# Photon-transfer error from multiple pairs per photon

## Statement

A pixel of a silicon sensor is exposed repeatedly to the same light. In one exposure it absorbs a Poisson number of photons. Each absorbed photon creates a random number of electron–hole pairs with mean $\eta$ and Fano factor $F$, and each pair is collected independently with probability $p$. The number $S$ of collected electrons then satisfies

$$
Q\equiv\frac{\operatorname{Var}S}{\operatorname{E}S}=1+p\,(\eta+F-1).
$$

The photon-transfer rule finds the conversion factor $g$, in electrons per digital number, by setting the variance of the collected electrons equal to their mean. Applied to this pixel, it returns

$$
g_{\rm app}=\frac{g}{Q},\qquad
\frac{g_{\rm app}-g}{g}=-\frac{p(\eta+F-1)}{1+p(\eta+F-1)} .
$$

The error vanishes if, with probability one, no photon creates more than one pair. In every other case covered by the premises it is negative: the rule reports too few electrons per digital number.

## Premises and conventions

The symbols $\operatorname{E}$ and $\operatorname{Var}$ denote the mean and variance over repeated exposures of one pixel. Differences between pixels therefore do not enter.

1. **Photons.** The number $N$ of absorbed photons is Poisson distributed with mean $\mu>0$.
2. **Pairs.** Photon $i$ creates $M_i$ pairs, where $M_i$ is a non-negative integer. The $M_i$ are independent of each other and of $N$, and they share one distribution with
$$
\operatorname{E}M=\eta>0,\qquad \operatorname{Var}M=F\eta<\infty .
$$
This defines $F$ as the variance-to-mean ratio of the pair number of a single photon.
3. **Collection.** Each pair adds one electron to the signal with probability $p$ and none with probability $1-p$, where $0<p\le1$. Given the pair numbers, the fates of all pairs are independent.
4. **Readout.** The output in digital numbers, taken before rounding, is
$$
D=D_0+\frac{S}{g}+r .
$$
Here $D_0$ and $g>0$ are constants. The term $r$ has zero mean and variance $\sigma_r^2$, is independent of $S$, and has the same distribution at every light level. Fluctuations of the dark charge belong to $r$, and its mean belongs to $D_0$.

Let $K_i$ be the number of electrons collected from photon $i$. Then

$$
S=\sum_{i=1}^{N}K_i .
$$

By premises 2 and 3 the $K_i$ are independent, identically distributed and independent of $N$. The index is dropped when a single photon is meant.

### Loss of photons before absorption

Premise 1 follows if the incident photons are Poisson distributed with mean $\mu_{\rm in}$ and each is absorbed independently with probability $A>0$. Summing over the number $j$ of incident photons gives

$$
\begin{aligned}
P(N=n)&=\sum_{j=n}^{\infty}e^{-\mu_{\rm in}}\frac{\mu_{\rm in}^{\,j}}{j!}\binom{j}{n}A^n(1-A)^{j-n}\\
&=e^{-\mu_{\rm in}}\frac{(A\mu_{\rm in})^n}{n!}\sum_{l=0}^{\infty}\frac{[(1-A)\mu_{\rm in}]^{l}}{l!}\\
&=e^{-A\mu_{\rm in}}\frac{(A\mu_{\rm in})^n}{n!}.
\end{aligned}
$$

The second line uses $l=j-n$, and the third sums the exponential series. Thus $N$ is Poisson distributed with mean $\mu=A\mu_{\rm in}$. Reflection or absorption in a covering layer changes $\mu$. It leaves $Q$ unchanged, because $Q$ does not contain $\mu$.

## Proof

### Step 1: two pairs from one photon

The quantity $M(M-1)$ counts the ordered choices of two different pairs created by the same photon. Since $\operatorname{E}M^2=\operatorname{Var}M+\eta^2$,

$$
\operatorname{E}[M(M-1)]
=F\eta+\eta^2-\eta
=\eta(\eta+F-1).
$$

The combination $\eta+F-1$ in the result is therefore the mean number of such ordered choices, divided by the mean number of pairs.

### Step 2: collection

Let $b_j=1$ if pair $j$ of the photon is collected, and $b_j=0$ otherwise. For a photon with $M=m$ pairs,

$$
K=\sum_{j=1}^{m}b_j,\qquad \operatorname{E}[K\mid M=m]=pm .
$$

Averaging over $M$ gives

$$
\operatorname{E}K=p\eta .
$$

Because $b_j^2=b_j$, subtracting $K$ from $K^2$ removes the terms with equal indexes:

$$
K(K-1)=\sum_{j\ne l}b_jb_l .
$$

This sum has $m(m-1)$ terms. Independent collection gives each of them the mean $p^2$, so that

$$
\operatorname{E}[K(K-1)\mid M=m]=p^2m(m-1).
$$

Averaging over $M$ and inserting Step 1 yields

$$
\operatorname{E}[K(K-1)]=p^2\eta(\eta+F-1).
$$

A single electron carries one factor $p$, while two electrons from the same photon carry two. This is why one factor $p$ remains in the final ratio.

### Step 3: the sum over photons

For a fixed number $N$ of photons, independence gives

$$
\operatorname{E}[S\mid N]=N\operatorname{E}K,\qquad
\operatorname{Var}(S\mid N)=N\operatorname{Var}K .
$$

The mean signal is therefore

$$
\operatorname{E}S=\mu\operatorname{E}K=p\eta\mu .
$$

The law of total variance states that the variance of $S$ is the mean of its conditional variance plus the variance of its conditional mean:

$$
\operatorname{Var}S
=\operatorname{E}N\,\operatorname{Var}K+\operatorname{Var}N\,(\operatorname{E}K)^2 .
$$

For a Poisson number, $\operatorname{E}N=\operatorname{Var}N=\mu$. Hence

$$
\operatorname{Var}S
=\mu\left[\operatorname{Var}K+(\operatorname{E}K)^2\right]
=\mu\operatorname{E}K^2 .
$$

### Step 4: the ratio

Dividing the variance by the mean cancels $\mu$. With $K^2=K+K(K-1)$,

$$
\begin{aligned}
\frac{\operatorname{Var}S}{\operatorname{E}S}
&=\frac{\operatorname{E}K^2}{\operatorname{E}K}
=1+\frac{\operatorname{E}[K(K-1)]}{\operatorname{E}K}\\
&=1+\frac{p^2\eta(\eta+F-1)}{p\eta}
=1+p(\eta+F-1).
\end{aligned}
$$

This proves the first statement.

### Step 5: the photon-transfer line

Premise 4 gives the mean and variance of the output:

$$
\operatorname{E}D=D_0+\frac{\operatorname{E}S}{g},\qquad
\operatorname{Var}D=\sigma_r^2+\frac{\operatorname{Var}S}{g^2}
=\sigma_r^2+\frac{Q\operatorname{E}S}{g^2}.
$$

Eliminating $\operatorname{E}S=g(\operatorname{E}D-D_0)$ gives a straight line,

$$
\operatorname{Var}D=\sigma_r^2+\frac{Q}{g}\,(\operatorname{E}D-D_0).
$$

Two light levels with different $\mu$, labelled 1 and 2, determine its slope:

$$
s=\frac{\operatorname{Var}D_2-\operatorname{Var}D_1}{\operatorname{E}D_2-\operatorname{E}D_1}=\frac{Q}{g}.
$$

The constants $D_0$ and $\sigma_r^2$ have cancelled. The photon-transfer rule sets $Q=1$ and thus identifies $1/s$ with the conversion factor. It returns

$$
g_{\rm app}=\frac1s=\frac gQ .
$$

Subtracting $g$ and dividing by $g$ gives the relative error $1/Q-1=-(Q-1)/Q$, which is the second statement.

### Step 6: the sign of the error

For every non-negative integer $M$, the product $M(M-1)$ is zero if $M$ is 0 or 1, and positive otherwise. Its mean is therefore non-negative, and it vanishes if and only if $M\le1$ with probability one. Step 1 and $\eta>0$ transfer this property to $\eta+F-1$. Since $p>0$,

$$
Q\ge1,
$$

with equality if and only if $M\le1$ with probability one. This proves the statement about the sign. $\blacksquare$

## Consequences

### Two contributions to the noise

Step 2 also gives the variance of the charge collected from one photon:

$$
\operatorname{Var}K=p^2\eta(\eta+F-1)+p\eta-p^2\eta^2
=p\eta\,(1-p+pF).
$$

The result can therefore be written as

$$
Q=(1-p+pF)+p\eta .
$$

The bracket comes from the spread of the charge per photon, which consists of the random collection and the random pair number. The term $p\eta$ comes from the fluctuating number of photons, each of which delivers the mean charge $p\eta$.

### Special cases

| Pair creation and collection | Variance/mean ratio $Q$ |
|---|---|
| At most one pair per photon | $1$ |
| Fixed number $m\ge1$ of pairs | $1+p(m-1)$ |
| Poisson number of pairs, $F=1$ | $1+p\eta$ |
| Complete collection, $p=1$ | $\eta+F$ |

The first row follows from Step 6. The second has $\eta=m$ and $F=0$. The other two follow by substitution.

### Which Fano factors are possible

The pair number is an integer, so $F$ cannot be chosen freely for a given $\eta$. Let $n$ be the largest integer not above $\eta$, and let $f=\eta-n$. No integer lies strictly between $n$ and $n+1$, so

$$
(M-n)(M-n-1)\ge0 .
$$

The mean of the left side is $\operatorname{E}(M-n)^2-\operatorname{E}(M-n)=F\eta+f^2-f$. Hence

$$
F\ge\frac{f(1-f)}{\eta}.
$$

A value $F=0$ thus requires an integer $\eta$. For a non-integer mean, some photons must create more pairs than others.

### Correcting the conversion factor

If $p$, $\eta$ and $F$ are known, the true conversion factor is

$$
g=Q\,g_{\rm app}=\frac{1+p(\eta+F-1)}{s}.
$$

Without this correction, the mean number of electrons inferred from the output is

$$
g_{\rm app}(\operatorname{E}D-D_0)=\frac{\operatorname{E}S}{Q},
$$

which is too small by the same factor $Q$.

A second light source can replace the prior knowledge of $Q$. Let its photons create at most one pair each, and let the readout have the same $g$. Its slope is then $s_{\rm ref}=1/g$ for any collection probability, so the ratio of the two slopes is

$$
\frac{s}{s_{\rm ref}}=Q .
$$

If $p$ and $F$ are known, solving the main result for the mean pair number gives

$$
\eta=1-F+\frac{1}{p}\left(\frac{s}{s_{\rm ref}}-1\right).
$$

### Collection that depends on the place of absorption

Premise 3 assigns the same $p$ to every photon. Suppose instead that the collection probability is a random number $u$, fixed by the place where the photon is absorbed and shared by all its pairs. Let $u$ be independent of $M$ and drawn independently for each photon, with $\operatorname{E}u>0$. Given $u$, the pairs are still collected independently. Step 2 then holds for each value of $u$, and averaging gives

$$
\operatorname{E}K=\eta\operatorname{E}u,\qquad
\operatorname{E}[K(K-1)]=\eta(\eta+F-1)\operatorname{E}u^2 .
$$

Steps 3 and 4 apply without change, so that

$$
Q=1+\frac{\operatorname{E}u^2}{\operatorname{E}u}\,(\eta+F-1).
$$

Since $\operatorname{E}u^2=(\operatorname{E}u)^2+\operatorname{Var}u$, the factor in front of the bracket is $\operatorname{E}u+\operatorname{Var}u/\operatorname{E}u$. At a fixed mean collection probability, a spread of $u$ raises $Q$ whenever photons can create more than one pair. For $\operatorname{Var}u=0$ the main result returns.

## Numerical illustration

Consider a model silicon pixel illuminated at a vacuum wavelength of 121.6 nm, with a collection probability of 70 percent for every pair. The photon energy is

$$
E_\gamma=\frac{hc}{\lambda}=10.2\ \text{eV}.
$$

The model takes an assumed mean energy of $w=3.6$ eV per created pair and an assumed Fano factor of $F=0.1$. The mean pair number is then

$$
\eta=\frac{E_\gamma}{w}=2.83.
$$

**Consistency of the assumed values.** The integer condition requires $F\ge 0.0493$, which the assumed value satisfies. A distribution with the required mean and variance can be given explicitly. Let $M$ take the values 2, 3 and 4 with probabilities $r_2$, $r_3$ and $r_4$. The conditions are

$$
r_4-r_2=\eta-3,\qquad r_2+r_4=F\eta+(\eta-3)^2,\qquad r_3=1-r_2-r_4 .
$$

They give $r_2=0.240$, $r_3=0.689$ and $r_4=0.0718$, all positive. As an energy condition, let the photon supply at least the band gap for each pair. With the gap of silicon at 300 K, 1.12 eV (compiled value, Wing 2021), four pairs need at least 4.48 eV. This is less than $E_\gamma$, so the distribution meets the condition.

**Variance and conversion factor.** The main result gives

$$
Q=1+p(\eta+F-1)=2.35.
$$

For an assumed true conversion factor of 2 electrons per digital number, the photon-transfer rule returns

$$
g_{\rm app}=\frac gQ=0.850
$$

electrons per digital number. This is 57.5 percent below the true value.

The plot below shows the relative error of the conversion factor against the collection probability, for exactly 1 or 2 pairs per photon and for the model pixel with $\eta=2.83$ and $F=0.1$ held fixed. With one pair per photon the error is zero at every $p$. In the other two cases it grows in magnitude with $p$, so better collection makes the photon-transfer rule less accurate.

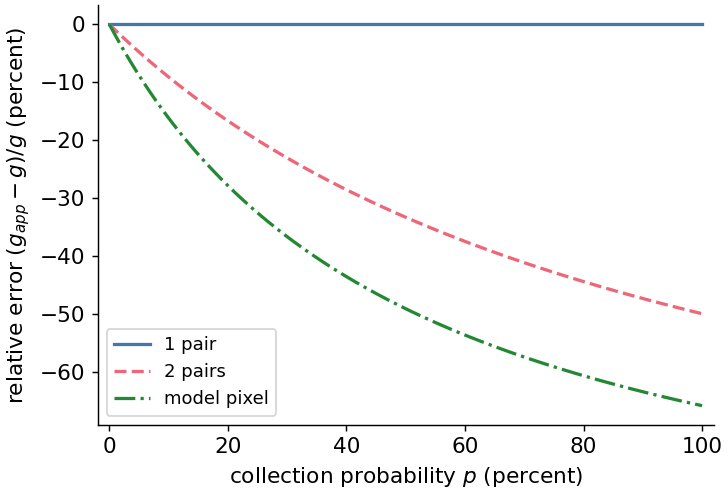

**One light level.** Let the pixel absorb a mean of 5000 photons per exposure. The resulting signal is as follows.

| Quantity | Value in electrons |
|---|---:|
| Mean collected signal, $p\eta\mu$ | 9910 |
| Standard deviation of $S$, $\sqrt{Qp\eta\mu}$ | 153 |
| Standard deviation if $Q$ were 1 | 99.6 |
| Mean signal inferred with $g_{\rm app}$ | 4210 |

In this model, the correction multiplies both the apparent conversion factor and the inferred mean signal by 2.35.